# Ballasting condition for electrothermal stability of a bipolar power cell

## Statement

A bipolar cell is driven by a fixed voltage $V_B$ at its base supply terminal and carries a collector current $I_C$ at a fixed collector voltage $V_{CE}$. Both voltages are measured from the outer end of the emitter resistance. At fixed collector current the junction voltage falls by $f>0$ per kelvin. Under the premises below, the steady state is stable if and only if

$$
f\,R_{th}V_{CE}\;<\;\frac{V_T}{I_C}+R_E\left(1+\frac1\beta\right)+\frac{R_B}{\beta},
\qquad V_T=\frac{k_BT}{q}. \tag{1}
$$

Here $R_{th}$ is the thermal resistance of the cell, $T$ its junction temperature under load, $\beta=I_C/I_B$ the current gain, and $R_E$ and $R_B$ the total series resistances in the emitter and base leads, ballast included.

If $fR_{th}V_{CE}\ge V_T/I_C$, the cell needs series resistance in the emitter or base lead. With resistance in one lead alone, the bounds are

$$
R_E>\frac{fR_{th}V_{CE}-V_T/I_C}{1+1/\beta},
\qquad\text{or}\qquad
R_B>\beta\left(fR_{th}V_{CE}-\frac{V_T}{I_C}\right). \tag{2}
$$

The bound on $R_B$ is $\beta+1$ times the bound on $R_E$.

## Premises and conventions

1. **Junction law.** The cell has one junction temperature $T$ and one collector current, in forward active operation. The current does not depend on the collector voltage. With constants $V_G$ and $I_0$, and $I_C<I_0$,
$$
V_{BE}(I_C,T)=V_G-\frac{k_BT}{q}\ln\frac{I_0}{I_C}. \tag{3}
$$
2. **Resistances and gain.** $R_E$, $R_B$ and $\beta$ are constant in current and temperature. All currents are counted positive in normal operation, so $I_E=I_C+I_B=(1+1/\beta)I_C$.
3. **Heat.** The heating power is $P=V_{CE}I_C$, with the heat of the emitter ballast included in it. The power $V_BI_B$ supplied through the base is left out.
4. **Thermal response.** The temperature rise over the heat-sink temperature $T_0$ is linear in the power:
$$
T(t)-T_0=\int_0^\infty h(u)\,P(t-u)\,du,\qquad h\ge0,\qquad \int_0^\infty h(u)\,du=R_{th}<\infty. \tag{4}
$$
5. **Time scales.** The currents follow the temperature without delay.

**Stability** refers to small deviations from a steady state. Let $\theta(t)$ be the deviation of $T$, zero for $t<0$, and let $g(t)$ be a disturbance added to the temperature from $t=0$ on, continuous and tending to zero. The steady state is called stable if, for each such $g$, the linearised deviation $\theta$ stays bounded and tends to zero.

## Proof of the condition

### Step 1: current response at fixed base voltage

The voltage drops from the base supply terminal to the outer end of the emitter resistance add up to

$$
V_B=V_{BE}(I_C,T)+R_EI_E+R_BI_B
=V_{BE}(I_C,T)+R_sI_C, \tag{5}
$$

$$
R_s=R_E\left(1+\frac1\beta\right)+\frac{R_B}{\beta}.
$$

Equation (3) gives the two partial derivatives

$$
\left(\frac{\partial V_{BE}}{\partial I_C}\right)_T=\frac{V_T}{I_C},
\qquad
f\equiv-\left(\frac{\partial V_{BE}}{\partial T}\right)_{I_C}=\frac{k_B}{q}\ln\frac{I_0}{I_C}. \tag{6}
$$

Thus $f$ does not depend on temperature, but it depends on current and has to be taken at the operating current. Since $V_B$ is fixed, the differential of (5) vanishes:

$$
0=\left(\frac{V_T}{I_C}+R_s\right)\delta I_C-f\,\theta .
$$

The bracket is positive, so the implicit function theorem makes $I_C$ a smooth function of $T$ near the steady state, and

$$
\delta I_C=\frac{f}{V_T/I_C+R_s}\,\theta . \tag{7}
$$

### Step 2: the thermal loop

At fixed $V_{CE}$ the power changes by $\delta P=V_{CE}\,\delta I_C$. Insert (7) into the linear response (4), add the disturbance, and write $k(u)=h(u)/R_{th}$, so that $k\ge0$ and $\int_0^\infty k\,du=1$. The result is

$$
\theta(t)=S\int_0^t k(u)\,\theta(t-u)\,du+g(t),
\qquad
S=\frac{fR_{th}V_{CE}}{V_T/I_C+R_s}. \tag{8}
$$

This is a linear Volterra equation with an integrable kernel. It has one continuous solution for each continuous $g$. The number $S>0$ is the static loop gain: a lasting temperature change $\theta$ produces, through current and power, a further change $S\theta$.

### Step 3: $S<1$ is sufficient

Let $G$ be the largest value of $|g|$, and $M(t)$ the largest value of $|\theta|$ on $[0,t]$. Because $k$ is non-negative with unit integral, (8) gives $M(t)\le S\,M(t)+G$, hence

$$
M(t)\le\frac{G}{1-S}.
$$

The deviation is therefore bounded, by $M_\infty$ say. Let $\ell=\limsup_{t\to\infty}|\theta(t)|$. Splitting the integral in (8) at $u=t/2$ gives

$$
|\theta(t)|\le S\sup_{s\ge t/2}|\theta(s)|+S\,M_\infty\int_{t/2}^\infty k(u)\,du+|g(t)| .
$$

The last two terms tend to zero, so $\ell\le S\ell$. With $S<1$ this forces $\ell=0$, and the deviation dies out.

### Step 4: $S<1$ is necessary

Let $S\ge1$. The function

$$
K(\sigma)=\int_0^\infty k(u)e^{-\sigma u}\,du
$$

falls continuously from $K(0)=1$ towards zero as $\sigma\to\infty$. Hence there is a $\sigma\ge0$ with $SK(\sigma)=1$, and $\sigma>0$ if $S>1$. Choose the disturbance

$$
g(t)=S\int_t^\infty k(u)\,e^{\sigma(t-u)}\,du .
$$

It is continuous, and it tends to zero because $0\le g(t)\le S\int_t^\infty k\,du$. With this $g$, the function $\theta(t)=e^{\sigma t}$ solves (8) for $t\ge0$, since the two integrals join to $e^{\sigma t}SK(\sigma)=e^{\sigma t}$. This solution grows if $S>1$ and stays at 1 if $S=1$. In neither case does it tend to zero, so the steady state is not stable.

Steps 3 and 4 show that stability is equivalent to $S<1$. Multiplying by the positive denominator of $S$ gives (1), and solving (1) for one resistance with the other set to zero gives (2). $\blacksquare$

For a single thermal time constant $\tau$, the kernel is $k(u)=e^{-u/\tau}/\tau$ and $K(\sigma)=1/(1+\sigma\tau)$. For $S>1$ the growth rate is then $\sigma=(S-1)/\tau$.

## Consequences

**Base input power.** If the power $V_BI_B$ is kept, then $P=(V_{CE}+V_B/\beta)I_C$. Since $V_B$ is constant during the deviation, condition (1) holds with $V_{CE}$ replaced by $V_{CE}+V_B/\beta$.

**Slope of the steady characteristic.** In the steady state $T=T_0+R_{th}V_{CE}I_C$. Inserting this in (5) and differentiating along the curve of steady states at fixed $V_{CE}$ gives

$$
\frac{dV_B}{dI_C}=\frac{V_T}{I_C}+R_s-fR_{th}V_{CE}. \tag{9}
$$

The condition (1) therefore says that the steady base voltage rises with current. The limit of stability is a point where this characteristic has zero slope.

**Lower currents.** Differentiating (9) once more, with $f$ from (6) and $V_T$ at the steady temperature, gives

$$
\frac{d^2V_B}{dI_C^2}=\frac{k_B}{q}\,\frac{R_{th}V_{CE}I_C-T_0}{I_C^2}. \tag{10}
$$

This is negative as long as the temperature rise $R_{th}V_{CE}I_C$ is smaller than the absolute temperature $T_0$. In that range the slope (9) falls as the current increases. If (1) holds at the operating current, it then holds at each lower current too, and the operating point can be reached through stable states by raising $V_B$ slowly from low current.

## Thermal resistance on bulk silicon

The substrate is modelled as a half-space of uniform, constant thermal conductivity $\kappa$, with an insulated upper surface and the temperature $T_0$ far away. The heat is released evenly over a surface rectangle of length $L$ and width $W$, and the temperature at its centre is taken as $T$.

Let $D=\kappa/C_v$ be the thermal diffusivity, with $C_v$ the heat capacity per volume. A unit of heat released at time zero at one surface point raises the temperature at distance $r$ by

$$
\frac{2}{C_v(4\pi Dt)^{3/2}}\,e^{-r^2/(4Dt)},
$$

which is the point-source solution of the heat equation, doubled by the insulated surface. Averaging over the source points in the rectangle uses

$$
\int_{-L/2}^{L/2}e^{-x^2/(4Dt)}dx=\sqrt{4\pi Dt}\;\mathrm{erf}\frac{L}{4\sqrt{Dt}}
$$

and the same integral for $W$. The response at the centre is

$$
h(t)=\frac{1}{C_vLW\sqrt{\pi Dt}}\;\mathrm{erf}\frac{L}{4\sqrt{Dt}}\;\mathrm{erf}\frac{W}{4\sqrt{Dt}} .
$$

It is positive. It varies as $t^{-1/2}$ at short times and as $t^{-3/2}$ at long times, so its integral is finite and premise 4 is met.

To find the integral, integrate the point response over time first. The substitution $v=r/\sqrt{4Dt}$ turns it into a Gaussian integral with the value $1/(2\pi\kappa r)$. The average over the rectangle then gives

$$
R_{th}=\frac{1}{2\pi\kappa LW}\int_{-L/2}^{L/2}\!\int_{-W/2}^{W/2}\frac{dy\,dx}{\sqrt{x^2+y^2}}
=\frac{2}{\pi\kappa LW}\int_0^{L/2}\operatorname{arsinh}\frac{W}{2x}\,dx .
$$

With $a=L/2$ and $b=W/2$, the remaining integral is

$$
\int_0^a\operatorname{arsinh}\frac bx\,dx=a\operatorname{arsinh}\frac ba+b\operatorname{arsinh}\frac ab ,
$$

because the right side vanishes as $a\to0$ and its derivative with respect to $a$ is $\operatorname{arsinh}(b/a)$. Hence

$$
R_{th}=\frac{1}{\pi\kappa}\left[\frac{1}{W}\operatorname{arsinh}\frac WL+\frac1L\operatorname{arsinh}\frac LW\right]. \tag{11}
$$

## Numerical illustration: a SiGe HBT cell on bulk silicon

The model cell releases its heat over a rectangle of $L=$ 20 µm by $W=$ 10 µm. It operates at $I_C=$ 50 mA and $V_{CE}=$ 3.3 V, with $T_0=$ 300 K. At this current the assumed temperature coefficient is $f=$ 1.2 mV/K, and the assumed current gain is $\beta=$ 200. For the substrate, $\kappa=$ 130 W/(m K) is the compiled value for silicon listed by the Ioffe Institute, temperature not stated. The SiGe layer is not treated as a separate thermal layer. The stability results below belong to this model cell.

**Temperature.** Equation (11) gives $R_{th}=$ 295 K/W. The dissipated power is 165 mW and the temperature rise is 48.6 K, so the junction is at 349 K and $V_T=$ 30.0 mV.

**Without series resistance.** The two sides of (1) with $R_E=R_B=0$ are

- thermal term: $fR_{th}V_{CE}=$ 1.17 Ω;
- junction term: $V_T/I_C=$ 0.601 Ω.

The thermal term is the larger one. The loop gain is $S=$ 1.94, and the operating point is unstable. Setting the slope (9) to zero with $R_s=0$, and letting $f$ vary with current as in (6), places the limit of stability of the cell without series resistance at 22.5 mA.

**Minimum series resistance.** The bounds (2) at the operating current are

| Resistance in one lead alone | Lower bound (Ω) |
|---|---|
| Emitter, $R_E$ | 0.563 |
| Base, $R_B$ | 113 |

These are totals for the lead, so any series resistance already present in that lead counts towards the bound.

**A chosen ballast.** With $R_E=$ 1 Ω and $R_B=0$, the loop gain is $S=$ 0.726, which is below 1, and the operating point is stable. The temperature rise is smaller than $T_0$, so by (10) the ballasted cell is also stable at each lower current at the same $V_{CE}$.

How much emitter ballast keeps the loop gain below 1 up to the operating current? The plot shows $S$ against $I_C$ at $V_{CE}=$ 3.3 V, $T_0=$ 300 K and $R_B=0$, with $f$ varying with current as in (6), for no ballast, for $R_E$ at its lower bound of 0.563 Ω and for the chosen $R_E=$ 1 Ω. Without ballast the curve crosses 1 at 22.5 mA, at the lower bound it reaches 1 just at the operating current of 50 mA, and with the chosen ballast it stays below 1 over the whole range shown.

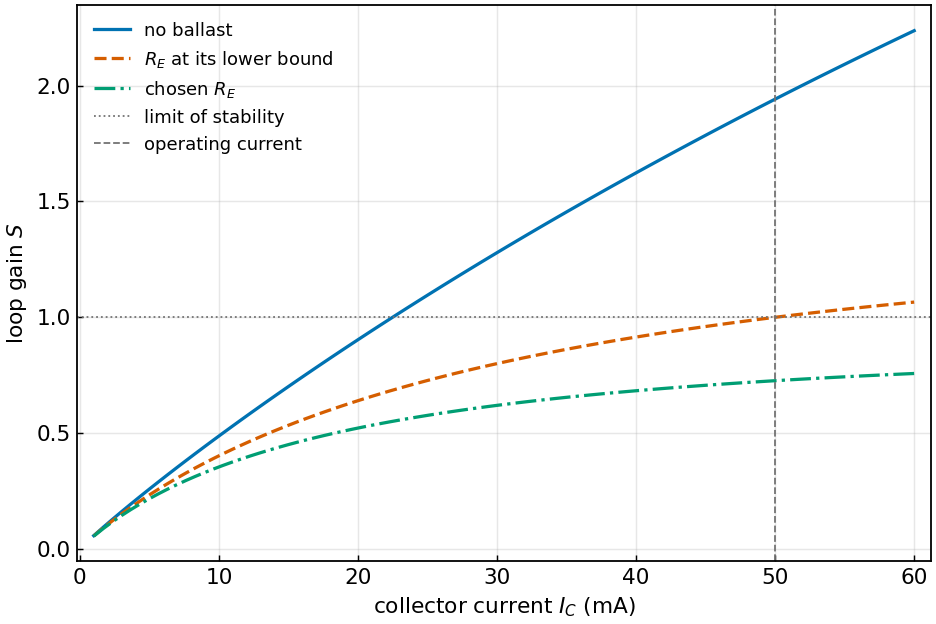

